# Temperature profile and melting current of a phase-change line cell with substrate loss

A line cell is a narrow strip of phase-change material between two contacts. A programming current heats the strip, and heat leaves it along the strip into the contacts and sideways through the encapsulation. The derivation below gives the temperature along the strip and the current at which its hottest point reaches the melting temperature.

## Premises and conventions

The coordinate $x$ runs along the line, with $x=0$ at its centre and the contacts at $x=\pm L/2$. The temperature is $T$, and $\theta=T-T_0$ is its rise above the temperature $T_0$ of the surroundings. The premises are:

1. The line has length $L$ and constant cross-section $A$. Its temperature is uniform over each cross-section, so $T$ depends on $x$ and on time.
2. The line is a single solid phase up to the melting temperature $T_m>T_0$. Its electrical resistivity $\rho$ and thermal conductivity $k$ are positive and independent of temperature.
3. The encapsulation carries no current. It takes up the heat $g\,\theta$ per unit length and unit time, with a constant $g>0$. The unit of $g$ is W/(m K).
4. Both contacts hold the line ends at $T_0$, so $\theta(\pm L/2)=0$.
5. Joule heating by a constant current $I$ is the sole heat source. Thermoelectric heating is left out.

## Step 1: heat balance of a slice

A slice of thickness $dx$ has the resistance $\rho\,dx/A$. The current therefore produces in it the heat $p\,dx$ per unit time, with

$$p=\frac{I^2\rho}{A}.$$

By Fourier's law, the heat current towards positive $x$ is $Q(x)=-kA\,d\theta/dx$. Conduction supplies the slice with the net heat

$$Q(x)-Q(x+dx)=kA\,\frac{d^2\theta}{dx^2}\,dx .$$

The encapsulation removes $g\theta\,dx$. In the steady state the three contributions add up to zero, and division by $dx$ gives

$$kA\,\frac{d^2\theta}{dx^2}-g\,\theta+p=0. \tag{1}$$

## Step 2: solution with cold contacts

Define

$$m=\sqrt{\frac{g}{kA}},\qquad y=\frac{mL}{2}.$$

The length $1/m$ is the thermal decay length of the line, and $y$ is half the line length measured in decay lengths. Division of (1) by $kA$ gives

$$\frac{d^2\theta}{dx^2}-m^2\theta=-\frac{p}{kA}.$$

The constant $p/(kAm^2)=p/g$ is a particular solution. The homogeneous equation has the independent solutions $\cosh mx$ and $\sinh mx$. The general solution is thus

$$\theta=\frac{p}{g}+a\cosh mx+b\sinh mx .$$

Subtracting the two end conditions gives $2b\sinh y=0$. Since $y>0$, this means $b=0$. Their sum then gives $a=-(p/g)/\cosh y$. Both constants are fixed, so the steady profile is unique:

$$\boxed{\,T(x)-T_0=\frac{I^2\rho}{A g}\left(1-\frac{\cosh mx}{\cosh (mL/2)}\right)} \tag{2}$$

## Step 3: where the heat goes

The heat flowing into the two contacts is $2Q(L/2)$. Differentiating (2) gives

$$2Q(L/2)=2kA\,\frac{p}{g}\,m\tanh y=\frac{2p}{m}\tanh y ,$$

where $kA/g=1/m^2$ was used. The total Joule heat is $pL=2py/m$. The fraction that reaches the contacts is therefore

$$f_c=\frac{\tanh y}{y}, \tag{3}$$

and the fraction $1-f_c$ passes into the encapsulation.

## Step 4: the melting current

The function $\cosh mx$ has its minimum, 1, at $x=0$. The profile (2) is therefore hottest at the centre, where

$$\theta(0)=\frac{I^2\rho}{Ag}\left(1-\frac{1}{\cosh y}\right).$$

Write $\Delta T=T_m-T_0$, and define the melting current $I_m$ as the current whose steady profile has $\theta(0)=\Delta T$. Solving for the current gives

$$\boxed{\,I_m^2=\frac{A\,g\,\Delta T}{\rho\left[1-1/\cosh(mL/2)\right]}} \tag{4}$$

The latent heat is absent from (4) because the line is still solid as its centre arrives at $T_m$.

Inserting (4) into (2) gives the profile at the melting current:

$$T(x)=T_0+\Delta T\,\frac{\cosh y-\cosh mx}{\cosh y-1}. \tag{5}$$

The resistance of the solid line is $\rho L/A$. The voltage across the line and the power at the melting current follow:

$$V_m=I_m\frac{\rho L}{A},\qquad P_m=I_m^2\frac{\rho L}{A}=\frac{gL\,\Delta T}{1-1/\cosh y}. \tag{6}$$

The resistivity cancels from $P_m$. At fixed geometry, $k$, $g$ and $\Delta T$, a change of $\rho$ alters the current and voltage needed, but leaves the power unchanged.

## Step 5: how length and heat loss set the current

**Length.** At fixed $A$, $k$, $g$, $\rho$ and $\Delta T$, a longer line has a larger $y$. Then $1/\cosh y$ falls, the bracket in (4) grows, and $I_m$ decreases. For $L\to\infty$ it tends to

$$I_{\text{long}}=\sqrt{\frac{A\,g\,\Delta T}{\rho}} . \tag{7}$$

The bracket is smaller than 1 for every finite length, so $I_m>I_{\text{long}}$.

**Heat loss.** To see the effect of $g$ at fixed $L$, insert $g=kAm^2=4kAy^2/L^2$ into (4):

$$I_m^2=\frac{4kA^2\Delta T}{\rho L^2}\,h(y),\qquad h(y)=\frac{y^2}{1-1/\cosh y}.$$

The heat loss now enters through $h(y)$ alone. With $\sinh y=2\sinh(y/2)\cosh(y/2)$ and $\cosh y-1=2\sinh^2(y/2)$, the logarithmic derivative is

$$\frac{d\ln h}{dy}=\frac{2}{y}-\frac{\tanh y}{\cosh y-1}=\frac{2}{y}-\frac{\coth(y/2)}{\cosh y}.$$

It is positive if $\cosh y\,\tanh(y/2)>y/2$. This holds for $y>0$, because $\cosh y>\cosh(y/2)$ makes the left side larger than $\sinh(y/2)$, which in turn exceeds $y/2$. Hence $h$ increases with $y$, and a larger loss coefficient $g$ raises the melting current.

For $y\to0$, the expansion $1-1/\cosh y=y^2/2+\dots$ gives $h\to2$. The current without loss to the encapsulation is then

$$I_{\text{short}}=\sqrt{\frac{8kA^2\Delta T}{\rho L^2}} . \tag{8}$$

Since $h$ increases from 2, $I_m>I_{\text{short}}$ for every $g>0$. Each of the two limits is thus a lower bound on the melting current.

## Step 6: why $I_m$ is a threshold for pulses

Let the current be switched on at $t=0$ with the whole line at $T_0$, and then held constant. Two premises are added: the line has a constant heat capacity $C$ per unit volume, and the loss $g\theta$ follows the line temperature without delay. While the line is solid, the balance becomes

$$CA\,\frac{\partial\theta}{\partial t}=kA\,\frac{\partial^2\theta}{\partial x^2}-g\theta+p .$$

Let $\theta_s(x)$ be the steady profile (2), and let $u=\theta_s-\theta$ be the temperature still missing. Subtracting the two balances removes the source:

$$CA\,\frac{\partial u}{\partial t}=kA\,\frac{\partial^2u}{\partial x^2}-gu,\qquad u(\pm L/2,t)=0,\qquad u(x,0)=\theta_s(x).$$

**The missing temperature stays positive.** The function $v=u\,e^{gt/(CA)}$ obeys $C\,\partial v/\partial t=k\,\partial^2v/\partial x^2$. It vanishes at the ends and starts from $\theta_s$, which is positive between them. The strong minimum principle for the heat equation then gives $v>0$, and so $u>0$, inside the line at every finite time.

**The missing temperature decays.** The functions $\cos q_nx$ with $q_n=(2n+1)\pi/L$ and $n=0,1,2,\dots$ vanish at both ends. They form a complete set for even functions on the line. Each one keeps its shape under the equation for $u$ and decays with the time constant

$$\tau_n=\frac{C}{kq_n^2+g/A}. \tag{9}$$

To expand the initial value as $\theta_s=\sum_n b_n\cos q_nx$, multiply (1) by $(2/L)\cos q_nx$ and integrate over the line. Two integrations by parts turn the second derivative into $-q_n^2$. Their boundary terms vanish because $\theta_s$ and $\cos q_nx$ are zero at the ends. With

$$\frac{2}{L}\int_{-L/2}^{L/2}\cos q_nx\,dx=\frac{4(-1)^n}{(2n+1)\pi}$$

the result is

$$b_n=\frac{4(-1)^n}{(2n+1)\pi}\,\frac{p}{kAq_n^2+g}. \tag{10}$$

The magnitudes $|b_n|$ are bounded by a constant times $(2n+1)^{-3}$, so their sum converges. The time constant $\tau_0$ is the longest, which gives

$$0<u(x,t)\le e^{-t/\tau_0}\sum_n|b_n|$$

inside the line. The temperature thus approaches the steady profile from below. Three cases follow:

- For $I<I_m$, the line stays below $T_m$ for any pulse length.
- For $I=I_m$, the centre approaches $T_m$ without reaching it in a finite time.
- For $I>I_m$, the steady centre temperature of the solid line would exceed $T_m$, so the centre reaches $T_m$ after a finite time.

## Numerical illustration: a model Ag-In-Sb-Te line in ZnS-SiO₂

The example is a model of an Ag-In-Sb-Te line encapsulated in ZnS-SiO₂. Its geometry and surroundings are given, and its material and loss parameters are assumed. The results belong to this model and are not measured properties of the materials.

| Quantity | Value | Status |
|---|---|---|
| Length $L$ | 200 nm | given |
| Width | 50 nm | given |
| Thickness | 20 nm | given |
| Surroundings $T_0$ | 300 K | given |
| Melting temperature $T_m$ | 800 K | assumed |
| Resistivity $\rho$ | 4 × 10⁻⁶ Ω m | assumed |
| Thermal conductivity $k$ | 3 W/(m K) | assumed |
| Loss coefficient $g$ | 1 W/(m K) | assumed |
| Heat capacity $C$ | 1.3 × 10⁶ J/(m³ K) | assumed |

**Decay length.** The cross-section, width times thickness, is $A=$ 1000 nm². The decay length is $1/m=$ 54.8 nm, which gives $y=mL/2=$ 1.83.

**Melting current.** The bracket in (4) is $1-1/\cosh y=$ 0.686, and the required temperature rise is $\Delta T=$ 500 K. Equation (4) gives

$I_m=$ 0.427 mA.

The lower bounds (7) and (8) are $I_{\text{long}}=$ 0.354 mA and $I_{\text{short}}=$ 0.274 mA. Both lie below $I_m$, as Step 5 requires.

The melting current falls with length, close to $I_{\text{short}}$ for short lines, and levels off at $I_{\text{long}}$ for long ones. The plot shows (4) and its two lower bounds against $L$ on logarithmic axes, with $A=$ 1000 nm², $\Delta T=$ 500 K, $\rho=$ 4 × 10⁻⁶ Ω m, $k=$ 3 W/(m K) and $g=$ 1 W/(m K) held fixed.

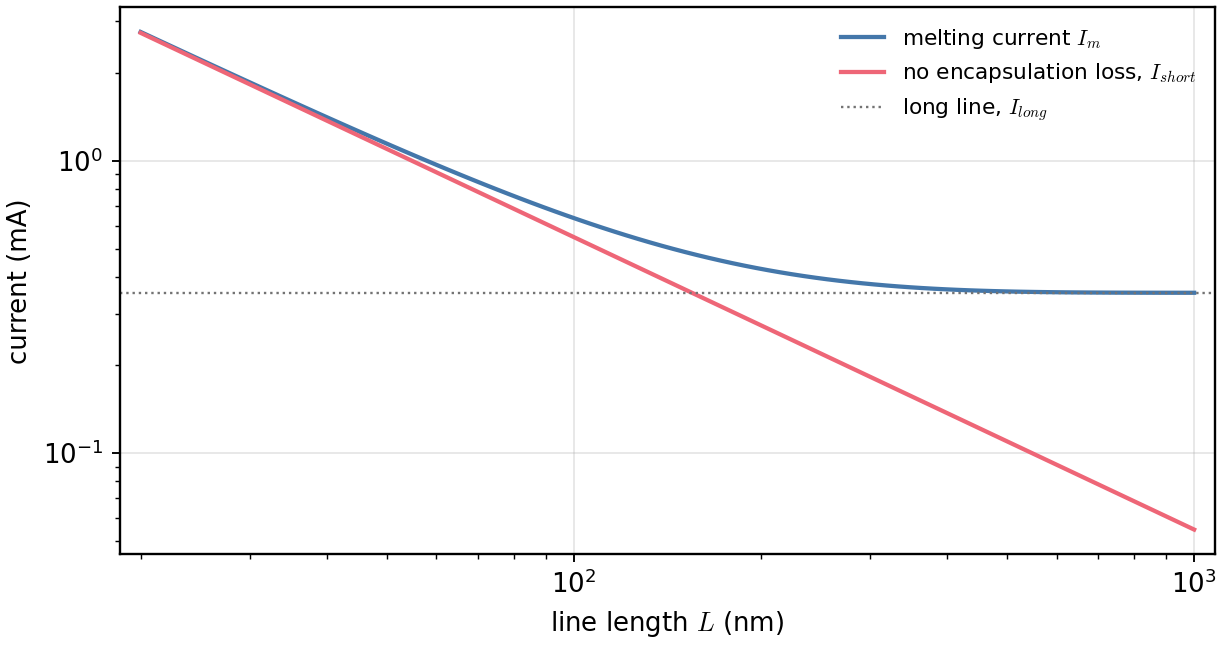

**Voltage, power and heat paths.** By (6), the voltage across the line is 0.342 V and the power is 0.146 mW. By (3), the contacts receive 52.0 % of this power and the encapsulation receives 48.0 %.

**Profile at the melting current.** Equation (5) gives the temperatures below. They are the same on both sides of the centre.

| Position $x/L$ | Temperature (K) |
|---|---|
| 0 | 800 |
| 1/8 | 776 |
| 1/4 | 698 |
| 3/8 | 550 |
| 1/2 | 300 |

**Time scale.** The longest time constant from (9) is $\tau_0=$ 0.747 ns. A constant current above 0.427 mA, held long enough, brings the centre of this model line to its melting temperature.